\section{Arrest of blister widening by loss of crack opening}

A film under compression can buckle away from its substrate over a long straight strip. The edges of the strip are interface cracks, and the blister widens when they advance. As it widens, the loading of these cracks turns from opening towards shear. At a definite width the opening vanishes while the energy release rate is still finite. One buckling mode and one elastic angle suffice to derive this limit in closed form.

\subsection{Premises and conventions}

The film has thickness $h$, Young's modulus $E$ and Poisson ratio $\nu$. It carries a uniform compressive stress $\sigma>0$ while attached. The blister occupies $-b<x<b$ and is long in the other in-plane direction, so that plane strain holds with $\bar E=E/(1-\nu^2)$ and bending stiffness $D=\bar E h^3/12$. The substrate is thick and has the same elastic constants as the film. The width satisfies $b\gg h$, the slopes are small, and the film is clamped at $x=\pm b$. The blister stays straight-sided, and $\sigma$ stays fixed as it widens.

The model keeps one deflection mode with crest height $A$:
\begin{equation}
 w(x)=\frac A2\left(1+\cos\frac{\pi x}{b}\right).
 \label{eq:mode}
\end{equation}
It satisfies $w=w'=0$ at both edges. In-plane equilibrium makes the membrane force uniform, and the edges do not move in the plane. The deflection therefore adds the uniform extensional strain
\begin{equation}
 \varepsilon=\frac1{4b}\int_{-b}^{b}w'^2\,dx=\frac{\pi^2A^2}{16b^2}.
 \label{eq:strain}
\end{equation}

\subsection{The one-mode blister}

Relative to the flat compressed film, the energy per unit length of blister is
\begin{equation}
 U=2bh\left(-\sigma\varepsilon+\frac{\bar E\varepsilon^2}{2}\right)
 +\frac D2\int_{-b}^{b}w''^2\,dx .
\end{equation}
The bending integral is $\int w''^2dx=\pi^4A^2/(4b^3)$. With
\begin{equation}
 \sigma_c=\frac{\pi^2D}{b^2h}=\frac{\pi^2\bar E}{12}\left(\frac hb\right)^2
 \label{eq:sc}
\end{equation}
the bending energy becomes $2bh\sigma_c\varepsilon$, and
\begin{equation}
 U=2bh\left[-(\sigma-\sigma_c)\varepsilon+\frac{\bar E\varepsilon^2}{2}\right].
 \label{eq:U}
\end{equation}
For $\sigma>\sigma_c$ the minimum lies at $\varepsilon=(\sigma-\sigma_c)/\bar E$. The compressive stress in the buckled film has then dropped from $\sigma$ to $\sigma_c$. Equations \eqref{eq:strain} and \eqref{eq:sc} give the crest height
\begin{equation}
 \frac Ah=\sqrt{\frac43\left(\frac{\sigma}{\sigma_c}-1\right)} .
 \label{eq:crest}
\end{equation}
Here $\sigma_c$ is the buckling stress at the current width. It falls as $b$ grows, so widening at fixed $\sigma$ raises $\sigma/\sigma_c$. If $b_0$ is the half-width at which $\sigma_c=\sigma$, then
\begin{equation}
 \frac{\sigma}{\sigma_c}=\left(\frac b{b_0}\right)^2,\qquad
 b_0=\pi h\sqrt{\frac{\bar E}{12\sigma}} .
 \label{eq:b0}
\end{equation}

At the minimum, $U=-bh(\sigma-\sigma_c)^2/\bar E$. An increase $db$ creates the crack area $2\,db$ per unit length, so the energy release rate at each edge is
\begin{equation}
 G=-\frac12\frac{dU}{db}
 =\frac{h}{2\bar E}(\sigma-\sigma_c)(\sigma+3\sigma_c),
 \label{eq:G}
\end{equation}
where $d\sigma_c/db=-2\sigma_c/b$ was used.

\subsection{Loads on the side crack}

Two loads act on the detached film at the crack tip. The first is the tensile change of membrane force, $\Delta N=(\sigma-\sigma_c)h$. The second is the edge moment, counted positive when it lifts the film off the substrate:
\begin{equation}
 M=D\,w''(b)=\frac{\pi^2DA}{2b^2}=\frac{\sigma_chA}{2}.
 \label{eq:M}
\end{equation}
The energy stored by these loads in the film gives
\begin{equation}
 G=\frac1{2\bar E}\left(\frac{\Delta N^2}{h}+\frac{12M^2}{h^3}\right).
 \label{eq:local}
\end{equation}
Inserting $\Delta N$, $M$ and \eqref{eq:crest} reproduces \eqref{eq:G}, so the local and the global energy balance agree.

Linear elasticity makes the stress intensity factors $K_I$ and $K_{II}$ linear in $\Delta N$ and $M$, and plane strain gives $G=(K_I^2+K_{II}^2)/\bar E$. Since \eqref{eq:local} has no cross term, the two loads contribute perpendicular vectors in the $(K_I,K_{II})$ plane. Their lengths are fixed by \eqref{eq:local}, which leaves their orientation. The elastic solution for a layer on a half-space expresses it by one angle $\omega$:
\begin{align}
 K_I&=\frac1{\sqrt{2h^3}}\left(\sqrt{12}\,M\sin\omega-h\,\Delta N\cos\omega\right),
 \label{eq:KI}\\
 K_{II}&=-\frac1{\sqrt{2h^3}}\left(\sqrt{12}\,M\cos\omega+h\,\Delta N\sin\omega\right).
 \label{eq:KII}
\end{align}
For equal elastic constants the given value is $\omega=52.1^\circ$. With this sign convention the moment opens the crack and the membrane force closes it.

\subsection{Where the opening vanishes}

Define $q=\sqrt{\sigma/\sigma_c-1}$. Then $A/h=2q/\sqrt3$, $\sqrt{12}\,M=2q\,\sigma_ch^2$ and $h\,\Delta N=q^2\sigma_ch^2$. Equations \eqref{eq:KI} and \eqref{eq:KII} become
\begin{align}
 K_I&=\sigma_c\sqrt{\frac h2}\;q\,(2\sin\omega-q\cos\omega),\\
 K_{II}&=-\sigma_c\sqrt{\frac h2}\;q\,(2\cos\omega+q\sin\omega).
\end{align}
The phase angle $\psi$, defined by $\tan\psi=K_{II}/K_I$, follows for $K_I>0$ as
\begin{equation}
 \psi=\omega-\frac\pi2-\arctan\frac q2 .
 \label{eq:psi}
\end{equation}
At the onset of buckling $\psi$ tends to $-37.9^\circ$. It decreases steadily as the blister widens and reaches $-\pi/2$, pure mode II, when $q=2\tan\omega$. Therefore
\begin{equation}
 \boxed{\;
 \left.\frac Ah\right|_{II}=\frac{4\tan\omega}{\sqrt3},\qquad
 \left.\frac{\sigma}{\sigma_c}\right|_{II}=1+4\tan^2\omega .
 \;}
 \label{eq:result}
\end{equation}
For $\omega=52.1^\circ$ the crest height is $2.97\,h$ and the stress ratio is 7.60. By \eqref{eq:b0} the half-width is then
\begin{equation}
 b_{II}=b_0\sqrt{1+4\tan^2\omega}=2.76\,b_0 .
\end{equation}

The normal separation of the crack faces at a small distance $r$ behind the tip is $(8K_I/\bar E)\sqrt{r/(2\pi)}$. For $b>b_{II}$ the formula for $K_I$ is negative and the faces would interpenetrate. The open-crack solution is then inadmissible and has to be replaced by one with contact. Thus $b_{II}$ bounds the widths at which the blister can widen with an open crack tip.

The table follows the blister as it widens at fixed $\sigma$. The scales are $K_0=\sigma\sqrt{h/2}$ and $G_0=\sigma^2h/(2\bar E)$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\sigma/\sigma_c$ & $b/b_0$ & $A/h$ & $\psi$ (degrees) & $K_I/K_0$ & $G/G_0$\\
\hline
2 & 1.41 & 1.15 & $-64.5$ & 0.482 & 1.25\\
3 & 1.73 & 1.63 & $-73.2$ & 0.334 & 1.33\\
5 & 2.24 & 2.31 & $-82.9$ & 0.140 & 1.28\\
7.60 & 2.76 & 2.97 & $-90.0$ & 0 & 1.21\\
\hline
\end{tabular}
\end{center}

\subsection{Why the energy release rate alone does not give arrest}

With $u=\sigma_c/\sigma$, equation \eqref{eq:G} reads
\begin{equation}
 \frac G{G_0}=(1-u)(1+3u)=1+u(2-3u).
 \label{eq:Gnorm}
\end{equation}
It has its maximum $4/3$ at $u=1/3$ and approaches 1 from above as $u\to0$. At the loss of opening it equals 1.21, so energy is still released there.

Suppose that a crack under all mixtures of modes, including shear with frictionless contact, needed the same toughness $\Gamma<G_0$, and that \eqref{eq:Gnorm} continued to give the release rate. Then $G>\Gamma$ for all $\sigma/\sigma_c>3/2$, and the blister would widen without limit. Arrest in this range of toughness requires a fracture criterion that distinguishes opening from shear.

Take the criterion that the crack advances when $K_I>0$ and
\begin{equation}
 \frac{K_I^2}{\bar E}\ge\Gamma_I ,
 \label{eq:crit}
\end{equation}
with mode I toughness $\Gamma_I$, and neglect inertia. Since $K_I^2/\bar E=G\cos^2\psi$, this is equivalent to a toughness $\Gamma_I/\cos^2\psi$, which diverges in pure mode II.

\subsection{The arrest width in closed form}

Set $q=\tan\theta$ with $0<\theta<\pi/2$. Then $\sigma/\sigma_c=1/\cos^2\theta$ and $b=b_0/\cos\theta$. Replacing $\sigma_c$ by $\sigma\cos^2\theta$ in $K_I$ gives
\begin{equation}
 \frac{K_I}{K_0}=\sin2\theta\,\sin\omega-\sin^2\theta\,\cos\omega .
\end{equation}
With $\sin^2\theta=(1-\cos2\theta)/2$ the terms combine to
\begin{equation}
 \frac{K_I}{K_0}=\rho\left[\cos(2\theta-\theta_{II})-\cos\theta_{II}\right],
 \label{eq:arc}
\end{equation}
\begin{equation}
 \rho=\sqrt{\sin^2\omega+\tfrac14\cos^2\omega},\qquad
 \tan\theta_{II}=2\tan\omega .
\end{equation}
The opening load vanishes at $\theta=0$, where the film starts to buckle, and at $\theta=\theta_{II}$, where mode II is pure. It is largest halfway between them in $\theta$, with the value $K_I/K_0=\rho-\frac12\cos\omega$.

Let $\kappa=\sqrt{\Gamma_I/G_0}$. If $0<\kappa<\rho-\frac12\cos\omega$, the threshold in \eqref{eq:crit} is met at two angles:
\begin{equation}
 \theta_\pm=\frac12\left[\theta_{II}\pm
 \arccos\left(\cos\theta_{II}+\frac{\kappa}{\rho}\right)\right].
 \label{eq:arrest}
\end{equation}
A blister with half-width between $b_0/\cos\theta_-$ and $b_0/\cos\theta_+$ widens, because $K_I$ lies above the threshold throughout this interval. It stops at
\begin{equation}
 b_a=\frac{b_0}{\cos\theta_+}<b_{II}.
\end{equation}
The inequality holds because the arccosine in \eqref{eq:arrest} is smaller than $\theta_{II}$ for $\kappa>0$. As $\kappa\to0$, $\theta_+\to\theta_{II}$ and $b_a\to b_{II}$. The pure mode II width is therefore the upper limit of the arrest width under this criterion, approached as the mode I toughness tends to zero.

\subsection{Numbers for a model alumina layer}

Consider a model alumina layer in a chip stack, on a substrate assigned the same elastic constants. The assumed parameters are $E=300$ GPa, $\nu=0.25$, $h=200$ nm, $\sigma=2$ GPa and $\Gamma_I=0.1$ J/m$^2$. The results below belong to this model.

The plane-strain modulus is 320 GPa. Buckling starts at the half-width $b_0=2.29$ $\mu$m. The opening vanishes at $b_{II}=6.33$ $\mu$m, where the crest height is 593 nm. The largest slope of the film at that point is $\pi A/(2b_{II})=0.147$, and its square is below $1/40$.

The energy scale is $G_0=1.25$ J/m$^2$. It exceeds $\Gamma_I$, so a mode-independent toughness $\Gamma_I$ would give no arrest under the assumptions stated after \eqref{eq:Gnorm}. For the criterion \eqref{eq:crit}, $\kappa=0.283$ lies below the maximum 0.540 of $K_I/K_0$. Widening begins from a half-width of 2.34 $\mu$m and ends at
\begin{equation}
 b_a=4.24\ \mu\mathrm{m}.
\end{equation}
At arrest, $\sigma/\sigma_c=3.42$, $A/h=1.80$ and $\psi=-75.8^\circ$. The crack stops while it is still open, before the limit \eqref{eq:result} is reached.

The stress intensity factors $K_I$ and $-K_{II}$, in units of $K_0$, are plotted against the half-width $b$ for this layer, with $\sigma=2$ GPa, $h=200$ nm and $\omega=52.1^\circ$ held fixed. The opening part $K_I$ rises steeply after buckling, falls back through the threshold $\kappa$ at $b_a$ and vanishes at $b_{II}$, while the shear part is still large there. Beyond $b_{II}$ the formula gives a negative $K_I$, and the open-crack curves no longer describe an admissible state.

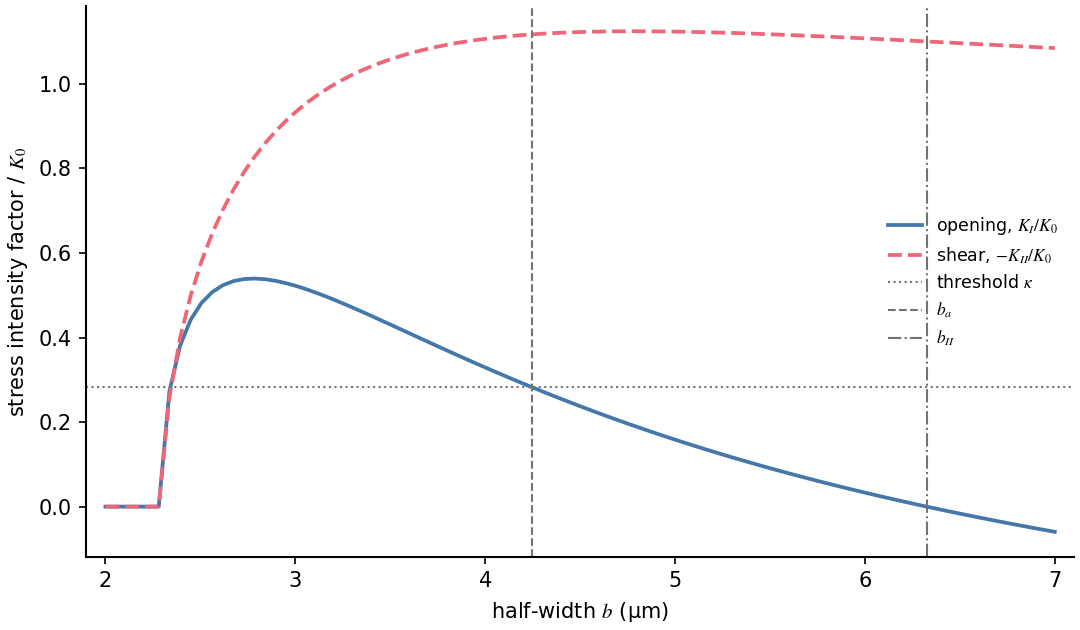

\subsection{Comparison with the general statement}

The general condition for pure mode II follows from \eqref{eq:KI} for any nonzero pair of edge loads with $K_I=0$:
\begin{equation}
 h\,\Delta N=\sqrt{12}\,M\tan\omega .
 \label{eq:general}
\end{equation}
The buckled film enters through the ratio $h\,\Delta N/(\sqrt{12}\,M)$, which is $q/2$ in the one-mode model. It remains to show that this ratio is unchanged when the film may take any deflected shape.

Let the remaining compressive force be $N=\sigma_nh$. Equilibrium of the film under the stated plate premises requires
\begin{equation}
 D\,w''''+N\,w''=0,\qquad w(\pm b)=w'(\pm b)=0 .
 \label{eq:plate}
\end{equation}
Multiplication by $w$ and integration by parts gives $D\int w''^2dx=N\int w'^2dx$, so a deflected state needs $N>0$. With $k^2=N/D$, the solutions split into even and odd ones. Even solutions $c_0+c_2\cos kx$ require $\sin kb=0$, whose smallest positive root is $kb=\pi$. Odd solutions $c_1x+c_3\sin kx$ require
\begin{equation}
 \sin kb-kb\cos kb=0 .
\end{equation}
The left side vanishes at $kb=0$ and has the derivative $kb\sin kb$, which is positive for $0<kb<\pi$. It has no root in $0<kb\le\pi$. The smallest force therefore belongs to $kb=\pi$, which gives $N=\sigma_ch$ and the shape \eqref{eq:mode}.

The same integral relation turns the bending energy of every equilibrium state into $2bh\sigma_n\varepsilon$, with $\bar E\varepsilon=\sigma-\sigma_n$. Its total energy is
\begin{equation}
 U_n=-\frac{bh}{\bar E}(\sigma-\sigma_n)^2 ,\qquad \sigma_n<\sigma .
\end{equation}
This is lowest for the smallest $\sigma_n$, which is $\sigma_c$. The one-mode solution is thus the lowest-energy solution of the full film equation, at every amplitude covered by the plate premises. Its ratio $q/2$ inserted in \eqref{eq:general} gives $q=2\tan\omega$ again, and the one-mode result and the general one coincide.

The result \eqref{eq:result} also keeps its form for a film and substrate with different stiffness if the second Dundurs parameter is zero, the substrate remains rigid enough to clamp the film, and $\omega$ is taken for that pair. For a reference angle $\omega=\pi/4$ it gives $\sigma/\sigma_c=5$ and $A/h=4/\sqrt3$. Near equal stiffness the dependence on the angle is
\begin{equation}
 \frac{d}{d\omega}\left.\frac{\sigma}{\sigma_c}\right|_{II}
 =\frac{8\tan\omega}{\cos^2\omega},
\end{equation}
so to first order each additional degree of $\omega$ raises the limiting stress ratio by 0.475. A larger $\omega$ strengthens the opening action of the moment relative to the closing action of the membrane force, and the crack stays open to a greater width.